# Hubbard–Stratonovich identities and the Fierz ambiguity

## Premises and conventions

We set $k_B=1$ and $\beta=1/T$, with $T>0$. The lattice is finite and has one orbital per site, so the Fock space has finite dimension. The fermion operators $c_{i\alpha}$, with $\alpha=\uparrow,\downarrow$, obey the canonical anticommutation relations. The site index is dropped when a formula concerns one site. With $n_\alpha=c^\dagger_\alpha c_\alpha$, define

$$n=n_\uparrow+n_\downarrow,\qquad \rho=n-1,\qquad \mathbf m=\sum_{\alpha\alpha'}c^\dagger_\alpha\,\boldsymbol\sigma_{\alpha\alpha'}\,c_{\alpha'},\qquad m_e=\mathbf e\cdot\mathbf m. \tag{1}$$

Here $\boldsymbol\sigma$ is the vector of Pauli matrices and $\mathbf e$ is a real unit vector, which may differ from site to site. Thus $\mathbf m$ is twice the spin in units of $\hbar$.

The Hubbard Hamiltonian, with repulsion $U>0$, is

$$H=H_0+U\sum_iQ_i,\qquad Q=\left(n_\uparrow-\tfrac12\right)\left(n_\downarrow-\tfrac12\right)=n_\uparrow n_\downarrow-\frac n2+\frac14, \tag{2}$$

where $H_0=\sum_{ij\alpha}t_{ij}\,c^\dagger_{i\alpha}c_{j\alpha}$. The matrix $t_{ij}$ is Hermitian and independent of spin, and its diagonal contains the chemical potential. By (2), the interactions $UQ$ and $Un_\uparrow n_\downarrow$ differ by a shift of the chemical potential and a constant. The partition function is $Z=\operatorname{Tr}e^{-\beta H}$, and the grand potential is $\Omega=-T\ln Z$.

## Step 1. The interaction as a difference of squares

The matrix $\mathbf e\cdot\boldsymbol\sigma$ is Hermitian and traceless, and its square is the unit matrix. Its eigenvalues are therefore $\eta=\pm1$, and a unitary matrix $W$ diagonalises it. The operators $f_\eta=\sum_\alpha W^*_{\alpha\eta}c_\alpha$ are again canonical fermions, because $W$ is unitary. With $n_\pm=f^\dagger_\pm f_\pm$,

$$n=n_++n_-,\qquad m_e=n_+-n_-.$$

In particular $n$ and $m_e$ commute. The Pauli principle, $n_\pm^2=n_\pm$, gives

$$n^2=n+2n_+n_-,\qquad m_e^2=n-2n_+n_-. \tag{3}$$

The first equation shows that $n_+n_-=(n^2-n)/2$ does not depend on $\mathbf e$. Choosing $\mathbf e$ along $z$ identifies it with $n_\uparrow n_\downarrow$. Subtracting the second equation from the first then gives, for any unit vector $\mathbf e$,

$$\boxed{\,U\,n_\uparrow n_\downarrow=\frac U4\,n^2-\frac U4\left(c^\dagger\,\boldsymbol\sigma\cdot\mathbf e\;c\right)^2\,} \tag{4}$$

## Step 2. A family of equivalent forms

From (3), $\rho^2=1-n+2n_\uparrow n_\downarrow=1-m_e^2$. Inserting (4) into the definition of $Q$ completes the square in $n$. Hence

$$\rho^2+m_e^2=1,\qquad Q=\frac14\left(\rho^2-m_e^2\right). \tag{5}$$

The four states of a site fall into two sectors:

| Sector | $\rho$ | $m_e$ | $Q$ |
|---|---|---|---|
| empty or doubly occupied | $\mp1$ | $0$ | $+1/4$ |
| singly occupied | $0$ | $\pm1$ | $-1/4$ |

The operator $\rho^2+m_e^2-1$ is zero, so any multiple of it may be added to the interaction. Choose $a,b\ge0$ with $a+b=U$, and add $(a-b)(\rho^2+m_e^2-1)/4$ to $UQ$. The result is

$$UQ=\frac a2\,\rho^2-\frac b2\,m_e^2+\frac{b-a}{4},\qquad a+b=U. \tag{6}$$

The choice $b=0$ puts the whole interaction in the charge channel, and $b=U$ puts it in the spin channel. The choice $a=b=U/2$ corresponds to (4). All these forms are the same operator. The dependence of an approximate result on the choice among them is called the **Fierz ambiguity**.

## Step 3. The Gaussian Hubbard–Stratonovich identity

For every complex number $z$,

$$\int_{-\infty}^{\infty}\frac{dx}{\sqrt{2\pi}}\;e^{-x^2/2+zx}=e^{z^2/2}. \tag{7}$$

For real $z$ this follows by completing the square. Both sides are entire functions of $z$, so the equality extends to complex $z$. It also holds when $z$ is a complex multiple of a Hermitian operator, since it then holds on each eigenvector.

Let $\Delta\tau>0$ and, for the moment, $a,b>0$. In the spin channel take $z=\sqrt{\Delta\tau\,b}\;m_e$ and $x=h\sqrt{\Delta\tau/b}$. In the charge channel take $z=-i\sqrt{\Delta\tau\,a}\;\rho$ and $x=\phi\sqrt{\Delta\tau/a}$. Then

$$\begin{aligned}
e^{+\Delta\tau\,b\,m_e^2/2}&=\sqrt{\frac{\Delta\tau}{2\pi b}}\int dh\;e^{-\Delta\tau\left(h^2/2b\,-\,h\,m_e\right)},\\
e^{-\Delta\tau\,a\,\rho^2/2}&=\sqrt{\frac{\Delta\tau}{2\pi a}}\int d\phi\;e^{-\Delta\tau\left(\phi^2/2a\,+\,i\phi\,\rho\right)}.
\end{aligned} \tag{8}$$

The factor $i$ supplies the negative sign in the exponent of the repulsive charge term. Because $\rho$ and $m_e$ commute, the exponential of (6) factorises, and the two lines of (8) can be multiplied:

$$e^{-\Delta\tau UQ}=\frac{\Delta\tau}{2\pi\sqrt{ab}}\int d\phi\,dh\;\exp\left\{-\Delta\tau\left[\frac{\phi^2}{2a}+\frac{h^2}{2b}+\frac{b-a}{4}+i\phi\,\rho-h\,m_e\right]\right\}. \tag{9}$$

No expansion in $\Delta\tau$ was made, so (9) holds for every $\Delta\tau>0$. The exponent on the right is quadratic in the fermion operators. If $a=0$ or $b=0$, the corresponding factor in (8) is the unit operator, and that field and its integral are omitted.

## Step 4. The discrete identity

We seek a representation by an Ising variable $s=\pm1$, with constants $C$ and $\lambda$:

$$e^{-\Delta\tau UQ}=C\sum_{s=\pm1}e^{\lambda s\,m_e}=2C\cosh(\lambda m_e).$$

Both sides are diagonal in the common eigenbasis of $\rho$ and $m_e$, and both are constant within each sector of Step 2. The operator equation is therefore equivalent to two scalar equations:

- Empty or doubly occupied site: $e^{-\Delta\tau U/4}=2C$.
- Singly occupied site: $e^{+\Delta\tau U/4}=2C\cosh\lambda$.

The first fixes $C$, and the ratio of the two fixes $\lambda$. With $\mathbf e$ along $z$,

$$\boxed{\,e^{-\Delta\tau U(n_\uparrow-\frac12)(n_\downarrow-\frac12)}=\frac12\,e^{-\Delta\tau U/4}\sum_{s=\pm1}e^{\lambda s(n_\uparrow-n_\downarrow)},\qquad\cosh\lambda=e^{\Delta\tau U/2}\,} \tag{10}$$

The condition on $\lambda$ is necessary and sufficient. Since $U>0$, it has a real solution, unique up to a sign that can be absorbed in $s$.

The freedom of channel is present here too. For the trial form $C'\sum_se^{i\lambda's\rho}=2C'\cos(\lambda'\rho)$, the singly occupied sector requires $2C'=e^{\Delta\tau U/4}$. The other sector requires $2C'\cos\lambda'=e^{-\Delta\tau U/4}$. Thus

$$e^{-\Delta\tau UQ}=\frac12\,e^{+\Delta\tau U/4}\sum_{s=\pm1}e^{i\lambda's\rho},\qquad\cos\lambda'=e^{-\Delta\tau U/2}. \tag{11}$$

## Step 5. The field integral and its static saddle point

Divide $\beta$ into $M$ slices of length $\Delta\tau=\beta/M$. For operators on a space of finite dimension, the Lie–Trotter product formula gives

$$Z=\lim_{M\to\infty}\operatorname{Tr}\left(e^{-\Delta\tau H_0}\,e^{-\Delta\tau U\sum_iQ_i}\right)^M.$$

The operators $\rho_i$ and $m_{e,i}$ of different sites commute, so (9) can be inserted for each site $i$ and each slice $l$. Then $Z$ is the limit of an integral of $e^{-S}$ over all $\phi_{il}$ and $h_{il}$, with the normalisation of (9) and the action

$$S=\Delta\tau\sum_{il}\left[\frac{\phi_{il}^2}{2a}+\frac{h_{il}^2}{2b}+\frac{b-a}{4}\right]-\ln\operatorname{Tr}\prod_{l=1}^{M}e^{-\Delta\tau H_0}\,e^{-\Delta\tau\sum_i\left(i\phi_{il}\rho_i-h_{il}m_{e,i}\right)}. \tag{12}$$

At every $M$ the complete integral is independent of $b$ and of the axes $\mathbf e_i$, because the left side of (9) is.

The **saddle-point approximation** is defined here as the replacement of $Z$ by $e^{-S}$ at a stationary point, with no prefactor. The integrand $e^{-S}$ is an entire function of the fields, so stationary points may be sought at complex $\phi$. We take static fields, with $i\phi_{il}=v_i$ and $h_{il}=h_i$ both real. For static fields the cyclic property of the trace makes the derivatives of $S$ independent of $l$. A point that is stationary among static fields is therefore stationary among all fields.

For static fields the product in (12) tends to $e^{-\beta H_t}$ as $M\to\infty$, with

$$H_t=H_0+\sum_i\left(v_i\rho_i-h_i\,m_{e,i}\right).$$

Using $\phi^2=-v^2$, we find $S\to\beta\Phi$, where

$$\Phi=\sum_i\left[-\frac{v_i^2}{2a}+\frac{h_i^2}{2b}+\frac{b-a}{4}\right]+\Omega_t,\qquad\Omega_t=-T\ln\operatorname{Tr}e^{-\beta H_t}. \tag{13}$$

Let $\langle\cdot\rangle_t$ denote the thermal average with $H_t$. The cyclic property of the trace gives $\delta\Omega_t=\langle\delta H_t\rangle_t$, whether or not $\delta H_t$ commutes with $H_t$. Setting the derivatives of $\Phi$ to zero yields

$$v_i=a\,\langle\rho_i\rangle_t,\qquad h_i=b\,\langle m_{e,i}\rangle_t. \tag{14}$$

We write $\Phi^*$ for the value of $\Phi$ at a solution of (14).

## Step 6. The symmetric split gives Hartree–Fock theory

Let $K=H_0+X$ be a trial Hamiltonian, where $X$ is Hermitian, conserves particle number, and is quadratic in the fermions up to a constant. Let $\Omega_K$ be its grand potential. The Gibbs–Bogoliubov inequality states that

$$\Omega\le\Omega_B[K]\equiv\Omega_K+\Big\langle U\sum_iQ_i-X\Big\rangle_K. \tag{15}$$

Hartree–Fock theory is defined by making $\Omega_B$ stationary. Wick's theorem holds in the thermal state of $K$ and gives a Hartree term and a Fock term:

$$\langle n_\uparrow n_\downarrow\rangle_K=\langle n_\uparrow\rangle_K\langle n_\downarrow\rangle_K-\langle c^\dagger_\uparrow c_\downarrow\rangle_K\langle c^\dagger_\downarrow c_\uparrow\rangle_K.$$

By (1), $n_{\uparrow,\downarrow}=(n\pm m_z)/2$ and $c^\dagger_\uparrow c_\downarrow=(m_x+im_y)/2$. The right side therefore equals $(\langle n\rangle_K^2-|\langle\mathbf m\rangle_K|^2)/4$, and

$$\langle Q\rangle_K=\frac14\left(\langle\rho\rangle_K^2-|\langle\mathbf m\rangle_K|^2\right). \tag{16}$$

Now vary $X$. The change $\delta\Omega_K=\langle\delta X\rangle_K$ cancels the explicit change of $-\langle X\rangle_K$ in (15). What remains comes from the change of the state at fixed operators, which we denote by $\delta'$:

$$\delta\Omega_B=\frac U2\sum_i\Big(\langle\rho_i\rangle_K\,\delta'\langle\rho_i\rangle_K-\langle\mathbf m_i\rangle_K\cdot\delta'\langle\mathbf m_i\rangle_K\Big)-\delta'\langle X\rangle_K.$$

This vanishes for every variation when $X$ obeys the Hartree–Fock equation

$$X=\frac U2\sum_i\Big(\langle\rho_i\rangle_K\,\rho_i-\langle\mathbf m_i\rangle_K\cdot\mathbf m_i\Big). \tag{17}$$

For $a=b=U/2$, the saddle-point equations (14) give

$$H_t-H_0=\frac U2\sum_i\Big(\langle\rho_i\rangle_t\,\rho_i-\langle m_{e,i}\rangle_t\,m_{e,i}\Big).$$

This is (17), provided that $\langle\mathbf m_i\rangle_t$ has no component perpendicular to $\mathbf e_i$. The proviso is met in each of two cases.

1. **A common axis.** If all $\mathbf e_i=\mathbf e$, then $H_t$ commutes with $\sum_im_{e,i}$, because $H_0$ is independent of spin. The thermal state is invariant under spin rotations about $\mathbf e$, and the transverse averages vanish.
2. **Varied axes.** Turning an axis by $\delta\mathbf e_i\perp\mathbf e_i$ changes $\Phi$ by $-h_i\langle\mathbf m_i\rangle_t\cdot\delta\mathbf e_i$. If all $h_i\neq0$, stationarity with respect to the axes removes the transverse averages.

Conversely, any solution of (17) solves (14) with $a=b=U/2$ when each $\mathbf e_i$ is chosen along $\langle\mathbf m_i\rangle_K$, or arbitrarily where that vector is zero.

**Result.** The static two-field saddle point of the form (4), with the axes along the local moments, is the Hartree–Fock solution.

## Step 7. The Fierz ambiguity of the saddle point

Take a common axis and a general split. An electron with spin $\eta=\pm$ along $\mathbf e$ feels the potential $v-\eta h$ in $H_t$. Inserting (14), with $\rho=n_\eta+n_{-\eta}-1$ and $\eta\,m_e=n_\eta-n_{-\eta}$, gives

$$v-\eta h=U\left(\langle n_{-\eta}\rangle_t-\tfrac12\right)+(a-b)\left(\langle n_\eta\rangle_t-\tfrac12\right). \tag{18}$$

The first term is the Hartree–Fock potential of the opposite spin. The second couples an electron to the mean occupation of its own spin orbital. The coefficient of this self-interaction vanishes if and only if $a=b$.

To compare the grand potentials, define

$$V_i=1-\langle\rho_i\rangle_t^2-\langle m_{e,i}\rangle_t^2.$$

By (5), $V_i$ is the sum of the variances of $\rho_i$ and $m_{e,i}$. It is strictly positive, since the thermal state gives nonzero weight to every state and neither operator is a multiple of the unit operator. The averages thus violate the relation $\rho^2+m_e^2=1$ that made the forms (6) equivalent.

Inserting (14) into (13), and (14) and (16) into (15), gives

$$\begin{aligned}
\Phi^*&=\Omega_t+\sum_i\left[-\frac a2\langle\rho_i\rangle_t^2+\frac b2\langle m_{e,i}\rangle_t^2+\frac{b-a}{4}\right],\\
\Omega_B[H_t]&=\Omega_t+\sum_i\left[\left(\frac U4-a\right)\langle\rho_i\rangle_t^2-\left(\frac U4-b\right)\langle m_{e,i}\rangle_t^2\right].
\end{aligned}$$

Subtracting and using $U=a+b$,

$$\boxed{\,\Phi^*=\Omega_B[H_t]+\frac{b-a}{4}\sum_iV_i\,} \tag{19}$$

For $a=b$ the saddle-point value is the Hartree–Fock grand potential. For $b\ge a$, (15) and (19) make $\Phi^*$ an upper bound on $\Omega$. For $b<a$ the added term is negative, and this argument gives no bound.

Next follow a differentiable branch of solutions in $0<b<U$, with $a=U-b$. Since $\Phi$ is stationary in the fields, their variation does not contribute to the derivative. The explicit derivative of (13) is $\sum_i\left[\tfrac12-v_i^2/2a^2-h_i^2/2b^2\right]$, and (14) turns it into

$$\frac{d\Phi^*}{db}=\frac12\sum_iV_i>0. \tag{20}$$

The true $\Omega$ is independent of $b$, whereas $\Phi^*$ increases strictly along every such branch. A requirement that $\Phi^*$ be stationary in $b$ therefore selects no split in this interval.

## Step 8. The single Hubbard atom

Take one site with $H_0=0$, so that $H=UQ$. The empty and doubly occupied states then have equal weight, and the atom is half filled. Summing over the two sectors of Step 2,

$$Z=4\cosh\frac{\beta U}{4},\qquad\langle n_\uparrow n_\downarrow\rangle=\frac{e^{-\beta U/4}}{Z}=\frac{1}{2\left(1+e^{\beta U/2}\right)},\qquad\langle m_e\rangle=0. \tag{21}$$

Since $H_0=0$, no product formula is needed, and a single slice $\Delta\tau=\beta$ suffices.

**Gaussian fields.** The trace of $e^{-\beta(i\phi\rho-hm_e)}$ is $2\cos\beta\phi+2\cosh\beta h$. Equation (9) gives

$$Z=\frac{\beta\,e^{-\beta(b-a)/4}}{2\pi\sqrt{ab}}\int d\phi\,dh\;e^{-\beta\left(\phi^2/2a+h^2/2b\right)}\left(2\cos\beta\phi+2\cosh\beta h\right). \tag{22}$$

By (7), the Gaussian averages of $\cos\beta\phi$ and $\cosh\beta h$ are $e^{-\beta a/2}$ and $e^{\beta b/2}$. Hence

$$Z=2e^{-\beta(b-a)/4}\left(e^{-\beta a/2}+e^{\beta b/2}\right)=2e^{-\beta U/4}+2e^{\beta U/4},$$

which is (21) for every split.

**Ising field.** For either value of $s$, the trace of $e^{\lambda sm_e}$ is $2+2\cosh\lambda$, and the doubly occupied state contributes $1$ to it. Equation (10) gives

$$Z=e^{-\beta U/4}\left(2+2\cosh\lambda\right),\qquad\langle n_\uparrow n_\downarrow\rangle=\frac{1}{2+2\cosh\lambda}. \tag{23}$$

With $\cosh\lambda=e^{\beta U/2}$, these expressions again reproduce (21).

**Saddle point.** Here $\operatorname{Tr}e^{-\beta H_t}=2\cosh\beta v+2\cosh\beta h$, and (14) reads

$$v=-\frac{a\sinh\beta v}{\cosh\beta v+\cosh\beta h},\qquad h=\frac{b\sinh\beta h}{\cosh\beta v+\cosh\beta h}.$$

For real $v\ne0$ the right side of the first equation is zero or opposite in sign to $v$, so $v=0$. Write $\bar m=\langle m_e\rangle_t$, so that $h=b\bar m$. The identity $\sinh x/(1+\cosh x)=\tanh(x/2)$ reduces the second equation to

$$\bar m=\tanh\frac{\beta b\,\bar m}{2}. \tag{24}$$

The function $\tanh x$ has unit slope at the origin and is strictly concave for $x>0$. A pair of nonzero solutions $\pm\bar m$ therefore exists if and only if

$$T<T^*=\frac b2.$$

When the pair exists, $\partial\Phi/\partial h=h/b-\tanh(\beta h/2)$ is negative between $h=0$ and the positive root. The pair then has lower $\Phi$ than the solution $\bar m=0$, and we select it. From (13) and (16),

$$\frac{\Phi^*}{T}=\frac{\beta(2b-U)}{4}+\frac{\beta b\,\bar m^2}{2}-\ln\left(2+2\cosh\beta b\bar m\right),\qquad\langle n_\uparrow n_\downarrow\rangle_t=\frac{1-\bar m^2}{4}. \tag{25}$$

The temperature $T^*$ runs from $0$ in the charge channel, through the Hartree–Fock value $U/4$, to $U/2$ in the spin channel. By (21), the true $\Omega$ is analytic for all $T>0$ and the true moment is zero. The onset of a moment at $T^*$ is thus produced by the saddle-point approximation, and its position is set by the choice of $b$.

## Step 9. Numerical illustration at $U/T$ = 4

Equation (21) gives $Z$ = 6.172, $\Omega/T$ = -1.820 and a double occupancy of 0.0596.

Quadrature of (22) with $b=3U/4$ gives $Z$ = 6.172. The discrete identity with $\Delta\tau=\beta$ requires $\cosh\lambda$ = 7.389, that is, $\lambda$ = 2.689. Equation (23) then gives $Z$ = 6.172 and a double occupancy of 0.0596. Both complete sums over the fields agree with the direct trace.

The saddle-point values follow from (24) and (25):

| Split $b/U$ | $\beta b$ | Moment $\lvert\bar m\rvert$ | $\Phi^*/T$ | Double occupancy |
|---|---|---|---|---|
| $0$ (charge channel) | $0$ | $0$ | -2.386 | $1/4$ |
| $1/4$ | $1$ | $0$ | -1.886 | $1/4$ |
| $1/2$ (Hartree–Fock) | $2$ | $0$ | -1.386 | $1/4$ |
| $3/4$ | $3$ | 0.859 | -1.117 | 0.0657 |
| $1$ (spin channel) | $4$ | 0.958 | -1.039 | 0.0208 |

At this temperature the Hartree–Fock split lies at its threshold, $T=T^*=U/4$, and its moment is zero. Every split with $b>U/2$ gives a nonzero moment. The saddle-point double occupancy lies above the true value for $b\le U/2$ and below it for $b=U$.

The values of $\Phi^*$ increase with $b$, as (20) requires. The three with $b\ge U/2$ lie above $\Omega$, as (15) and (19) require, while the two listed with $b<U/2$ lie below it. For one and the same Hamiltonian, the Fierz ambiguity spreads the saddle-point grand potential over an interval of 1.35 $T$.

How far does the choice of split move the saddle point from the true grand potential? The figure shows $\Phi^*/T$ from (24) and (25) against $b/U$ for the atom at $U/T$ = 4, together with the bound $\Omega_B[H_t]/T$ of (15) and the exact $\Omega/T$. The bound stays above $\Omega$ for every split, whereas $\Phi^*$ rises throughout: it crosses $\Omega$ at $b/U$ = 0.28, meets the bound at the Hartree–Fock split, and grows more slowly beyond it, where the moment forms.

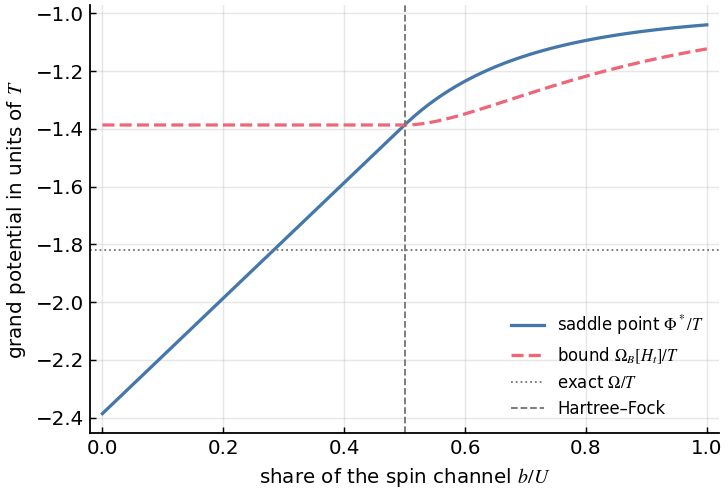

